# Gain-bandwidth product for equal ionisation coefficients: comments in the margin

**The result under comment.** An avalanche region $0<x<W$ has the same ionisation coefficient $a$ for electrons and holes and the same speed $v$ for both. Near breakdown its response to a modulated injection is

$$M(\omega)\simeq\frac{M_0}{1+i\omega M_0W/(3v)},\qquad M_0f_{\rm B}\to\frac{3v}{2\pi W}.$$

Here $M_0$ is the gain at zero frequency, and $f_{\rm B}$ is the half-power bandwidth, the smallest positive frequency at which $|M|=M_0/\sqrt2$. The comments supply the steps between the carrier balance and the factor 3.

## Comment 1. What "uniform field" has to mean

The premises are these.

- The problem is one-dimensional. Electrons move towards $+x$ and holes towards $-x$, both with speed $v$.
- A carrier ionises with probability $a\,dx$ in each path element $dx$, whatever its history. The coefficient $a$ is the same at all $x$.
- Recombination and diffusion are left out.
- The voltage across the region is held constant.
- Terms of first order in the injected current are kept. The carriers' own field is of first order in that current, so its effect on the ionisation rate is of second order and drops out.

Let $n,p$ be the densities of the mobile carriers, and let $F_n=vn$ and $F_p=vp$ be the magnitudes of their fluxes. Each ionisation creates one electron and one hole, at the rate $a(F_n+F_p)$ per unit volume. Hence

$$\frac{\partial n}{\partial t}=-\frac{\partial F_n}{\partial x}+a(F_n+F_p),\qquad
\frac{\partial p}{\partial t}=+\frac{\partial F_p}{\partial x}+a(F_n+F_p).$$

The signs of the gradient terms differ because the holes travel towards $-x$.

## Comment 2. Why the terminal current is a mean over the region

Write $S=F_n+F_p$, and let $q$ be the elementary charge. The conduction current density, counted positive towards $-x$, is $qS$. It may vary with $x$, so it has to be shown which value the terminals receive.

Subtracting the two balances gives $\partial(p-n)/\partial t=\partial S/\partial x$. With Gauss's law for the field component $E$ along $x$, permittivity $\varepsilon$ and fixed dopant charge, this becomes

$$\frac{\partial}{\partial x}\left(qS-\varepsilon\frac{\partial E}{\partial t}\right)=0 .$$

The bracket is the total current density $J(t)$, the same at all $x$. Average it over $0<x<W$. The integral of $E$ is fixed by the constant voltage, so the displacement term averages to zero:

$$J(t)=\frac{q}{W}\int_0^W S(x,t)\,dx .$$

Now let electrons enter at $x=0$ with flux amplitude $F_0$ and time factor $e^{i\omega t}$, while no holes enter at $x=W$. The gain is the ratio of terminal to injected current,

$$M(\omega)=\frac{1}{WF_0}\int_0^W S(x)\,dx .$$

## Comment 3. The gain at zero frequency

Use the dimensionless quantities

$$\xi=\frac xW,\qquad g=aW,\qquad \theta=\frac{\omega W}{v},$$

and measure fluxes in units of $F_0$. With a prime for $d/d\xi$, the balances read

$$F_n'=-i\theta F_n+gS,\qquad -F_p'=-i\theta F_p+gS,\qquad F_n(0)=1,\quad F_p(1)=0 .$$

At $\theta=0$ their difference gives $S'=0$, so $S$ is a constant. Then $F_n=1+gS\xi$. At $\xi=1$ there are no holes, so $S=F_n(1)=1+gS$ and

$$M_0=\frac1{1-g}.$$

A positive steady state requires $g<1$, and breakdown is the limit $g\to1$. The abbreviation $\delta=1-g=1/M_0$ is used below.

## Comment 4. The solution at any frequency

Let $D=F_n-F_p$. The difference and the sum of the two flux equations are

$$S'=-i\theta D,\qquad D'=(2g-i\theta)S .$$

Eliminating $D$ gives $S''=-\kappa^2S$ with

$$\kappa^2=\theta^2+2ig\theta .$$

The solution that meets both boundary conditions is

$$F_n=\frac{\kappa\cos\kappa(1-\xi)-(g-i\theta)\sin\kappa(1-\xi)}{P},\qquad
F_p=\frac{g\sin\kappa(1-\xi)}{P},$$

$$P=\kappa\cos\kappa-(g-i\theta)\sin\kappa .$$

To verify it, note first that $F_p$ vanishes at $\xi=1$ and that the numerator of $F_n$ equals $P$ at $\xi=0$. The sum is

$$S=\frac{\kappa\cos\kappa(1-\xi)+i\theta\sin\kappa(1-\xi)}{P}.$$

For the holes, $-F_p'=g\kappa\cos\kappa(1-\xi)/P$, and this equals $gS-i\theta F_p$. For the electrons,

$$F_n'=\frac{\kappa^2\sin\kappa(1-\xi)+(g-i\theta)\kappa\cos\kappa(1-\xi)}{P}.$$

The right-hand side $gS-i\theta F_n$ has the same cosine term. Its sine coefficient is $ig\theta+i\theta(g-i\theta)=2ig\theta+\theta^2=\kappa^2$, as required.

Integrating $S$ from 0 to 1 gives

$$M=\frac{\kappa\sin\kappa+i\theta(1-\cos\kappa)}{\kappa P}.$$

The sign chosen for $\kappa$ does not matter, since numerator and denominator are both even in $\kappa$.

## Comment 5. Where the one third appears

Divide numerator and denominator by $\kappa^2$, so that $M=N/H$ with

$$N=\frac{\sin\kappa}{\kappa}+i\theta\,\frac{1-\cos\kappa}{\kappa^2},\qquad
H=\cos\kappa-(g-i\theta)\frac{\sin\kappa}{\kappa}.$$

Both are power series in $\kappa^2$, and therefore in $\theta$, with coefficients that are polynomials in $g$. To first order in $\theta$ one has $\kappa^2=2ig\theta$, and

$$N=1+i\theta\left(\frac12-\frac g3\right)+O(\theta^2),$$

$$H=1-g+i\theta\left(1-g+\frac{g^2}{3}\right)+O(\theta^2).$$

The reciprocal gain is $H/N$. Its first-order coefficient is

$$1-g+\frac{g^2}3-(1-g)\left(\frac12-\frac g3\right)=\frac12-\frac g6 ,$$

and so

$$\frac1M=1-g+i\theta\left(\frac12-\frac g6\right)+O(\theta^2).$$

At $g=0$ the coefficient is $1/2$: the current of one unmultiplied electron lasts for $W/v$ and has its centre at half that time. At $g=1$ the coefficient is $1/3$. The remainder is bounded by a constant times $\theta^2$, with one constant for all $0\le g\le1$ and all sufficiently small $\theta$.

## Comment 6. Why a first-order expansion fixes a bandwidth

An expansion at small $\theta$ describes the corner of the response if the corner itself lies at small $\theta$. To see that it does, put $\theta=3\delta u$ and keep $u$ in a bounded interval while $\delta\to0$. Then

$$\frac1M=\delta\,(1+iu)+O(\delta^2),\qquad \frac{M}{M_0}\to\frac1{1+iu},$$

uniformly in that interval. Since $u=\theta/(3\delta)=\omega M_0W/(3v)$, this is the stated response.

The limiting magnitude $1/\sqrt{1+u^2}$ falls steadily and passes $1/\sqrt2$ at $u=1$. Take any small $\eta>0$. By uniform convergence, for sufficiently small $\delta$ the ratio $|M|/M_0$ lies above $1/\sqrt2$ on $0\le u\le1-\eta$ and below it at $u=1+\eta$. The first crossing lies between these points and tends to $u=1$. Therefore

$$2\pi f_{\rm B}\,\frac{M_0W}{3v}\to1,\qquad M_0f_{\rm B}\to\frac{3v}{2\pi W}.$$

## Comment 7. The one third as a mean distance

The same factor follows from counting generations of carriers. Integrate each flux equation along the path of its carriers and add:

$$S(\xi)=e^{-i\theta\xi}+g\int_0^1e^{-i\theta|\xi-\eta|}S(\eta)\,d\eta .$$

The first term is the injected electron. The integral collects the carriers born at $\eta$ that pass $\xi$ after the delay $|\xi-\eta|W/v$. Electrons supply the part $\eta<\xi$ and holes the part $\eta>\xi$.

The integral operator, with its factor $g$, multiplies the largest magnitude of a function by at most $g$. For $g<1$ repeated substitution therefore converges, and the solution is unique. At $\theta=0$ the successive generations contribute $1,g,g^2,\dots$, whose sum is $M_0$.

At $\theta=0$ the flux $S$ is uniform, so births are spread uniformly over the region. The ionisations caused directly by the two members of a pair have, on average, a uniform density, because $a$ is uniform and the two carriers together sweep the whole region once. The mean delay between a birth and the births it directly causes, averaged over all such births, is thus the mean distance of two independent, uniformly distributed points, divided by $v$:

$$\frac Wv\int_0^1\!\!\int_0^1|\xi-\eta|\,d\xi\,d\eta=\frac{W}{3v}.$$

The time constant $M_0W/(3v)$ is this delay times the sum of the generation weights.

## Comment 8. Light absorbed inside the region

Suppose that the primary pairs are created at $\xi_0$ inside the region at the rate $F_0$ per unit area, instead of electrons entering at the edge. The first term of the integral equation becomes $f(\xi)=e^{-i\theta|\xi-\xi_0|}$, and the kernel stays as it was. Let $\bar S$ and $\bar f$ be means over $\xi$, let $m$ be the largest $|S|$, and take $\theta\ge0$.

Between any two points, $f$ and the kernel each change by at most $\theta$. Hence $|S-\bar S|\le\theta(1+m)$, and $m\le|\bar S|+\theta(1+m)$. Averaging the integral equation over $\xi$ produces the weight

$$\int_0^1e^{-i\theta|\xi-\eta|}d\xi=1-\frac{i\theta}{2}\left[\eta^2+(1-\eta)^2\right]+O(\theta^2).$$

The factor $\frac12[\eta^2+(1-\eta)^2]$ has mean $1/3$. Replacing $S$ by $\bar S$ in the term of order $\theta$ costs an error of order $\theta^2(1+|\bar S|)$, so

$$\bar S\left(1-g+\frac{ig\theta}{3}\right)=\bar f+O(\theta)+O(\theta^2)\,|\bar S| .$$

Since $\bar f=1+O(\theta)$, setting $\theta=3\delta u$ and letting $\delta\to0$ gives $\delta\bar S\to1/(1+iu)$ once more. The limiting gain-bandwidth product does not depend on the depth of absorption. By linearity the same holds for any distribution of absorption depths within the region.

## Comment 9. The first correction at finite gain

For electrons injected at the edge, the next order gives the approach to the limit. At $g=1$ one has $\kappa^2=2i\theta+\theta^2$, and the series of Comment 5 become

$$H=\frac{i\theta}{3}-\frac{2\theta^2}{15}+O(\theta^3),\qquad N=1+\frac{i\theta}{6}+O(\theta^2).$$

Their quotient has the second-order term $(1/18-2/15)\theta^2=-7\theta^2/90$. For $g=1-\delta$ and $\theta$ of order $\delta$,

$$\frac1M=\delta+i\theta\left(\frac13+\frac\delta6\right)-\frac{7\theta^2}{90}+O(\delta^3).$$

Reversing the sign of $\theta$ conjugates $M$, so the terms of odd order in $\theta$ are imaginary and those of even order are real. The omitted terms therefore enter the squared magnitude at order $\delta^4$:

$$\frac1{|M|^2}=\delta^2+\frac{\theta^2}{9}\left(1+\delta-\frac{7\delta}{5}\right)+O(\delta^4).$$

At half power the left side is $2\delta^2$. Hence $\theta=3\delta(1+\delta/5)+O(\delta^3)$, and

$$M_0f_{\rm B}=\frac{3v}{2\pi W}\left[1+\frac1{5M_0}+O\!\left(\frac1{M_0^2}\right)\right].$$

The second-order term is needed here. Keeping the correction $\delta/6$ while dropping $-7\theta^2/90$ would give a correction of the wrong sign.

The full expression of Comment 4 is compared here with the first correction and with the limit, for edge injection. The gain-bandwidth product is plotted against $M_0$ in units of $3v/(2\pi W)$, so that the curves hold for any $W$ and $v$. At low gain the first correction overstates the excess over the limit; as the gain rises, the two curves merge and approach the limit from above.

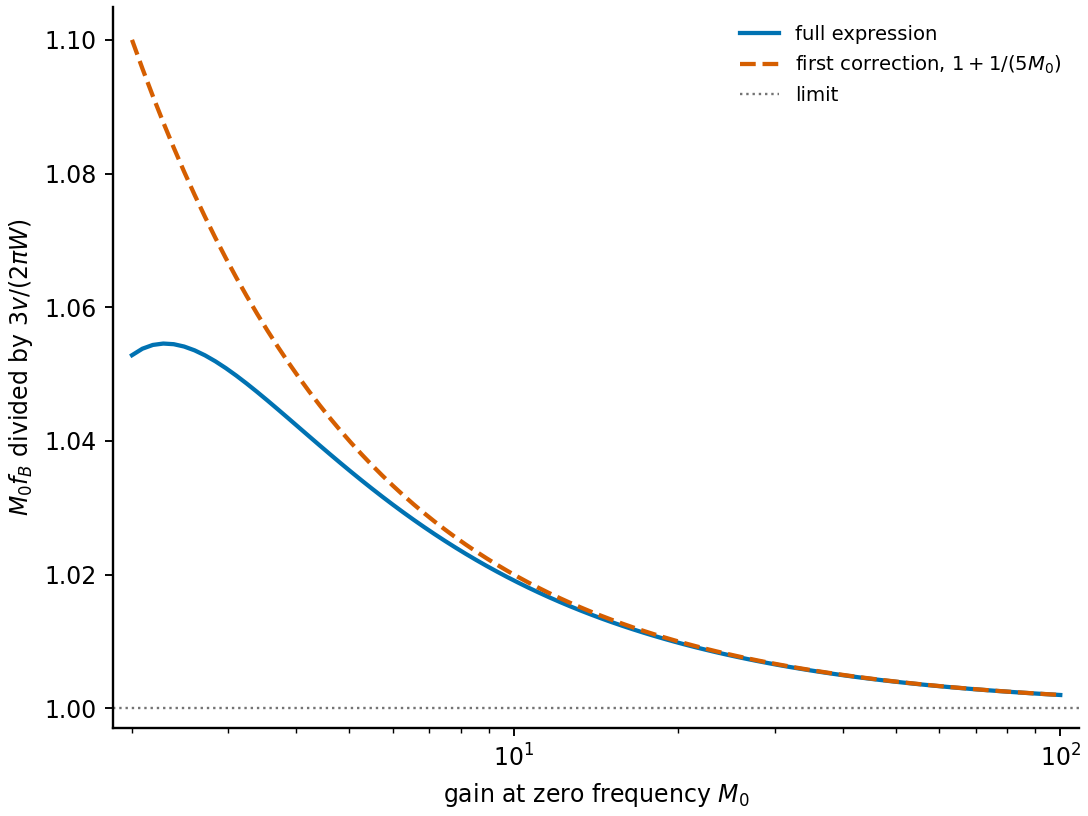

## Comment 10. Numbers for a thin silicon junction

Take a model of a thin silicon junction in which the field is high enough for the ratio of the ionisation coefficients to be set to 1. The avalanche region is 100 nm wide and is biased to a gain $M_0=$ 50. The common carrier speed is an assumed parameter, $v=$ 10⁷ cm/s.

The gain fixes the ionisation coefficient through $aW=1-1/M_0$, which gives $a=$ 98000 cm$^{-1}$. The transit time $W/v$ is 1 ps, and the avalanche time constant $M_0W/(3v)$ is 16.7 ps. The limiting formula then yields

$$\frac{3v}{2\pi W}=477\ \text{GHz},\qquad f_{\rm B}\simeq\frac{3v}{2\pi WM_0}=9.55\ \text{GHz}.$$

Solving $|M|=M_0/\sqrt2$ near this frequency with the full expression of Comment 4 gives 9.587 GHz for edge injection. This lies 0.40 percent above the limiting value, while the correction $1/(5M_0)$ predicts 0.40 percent. For this model junction the gain-bandwidth product is thus 479 GHz.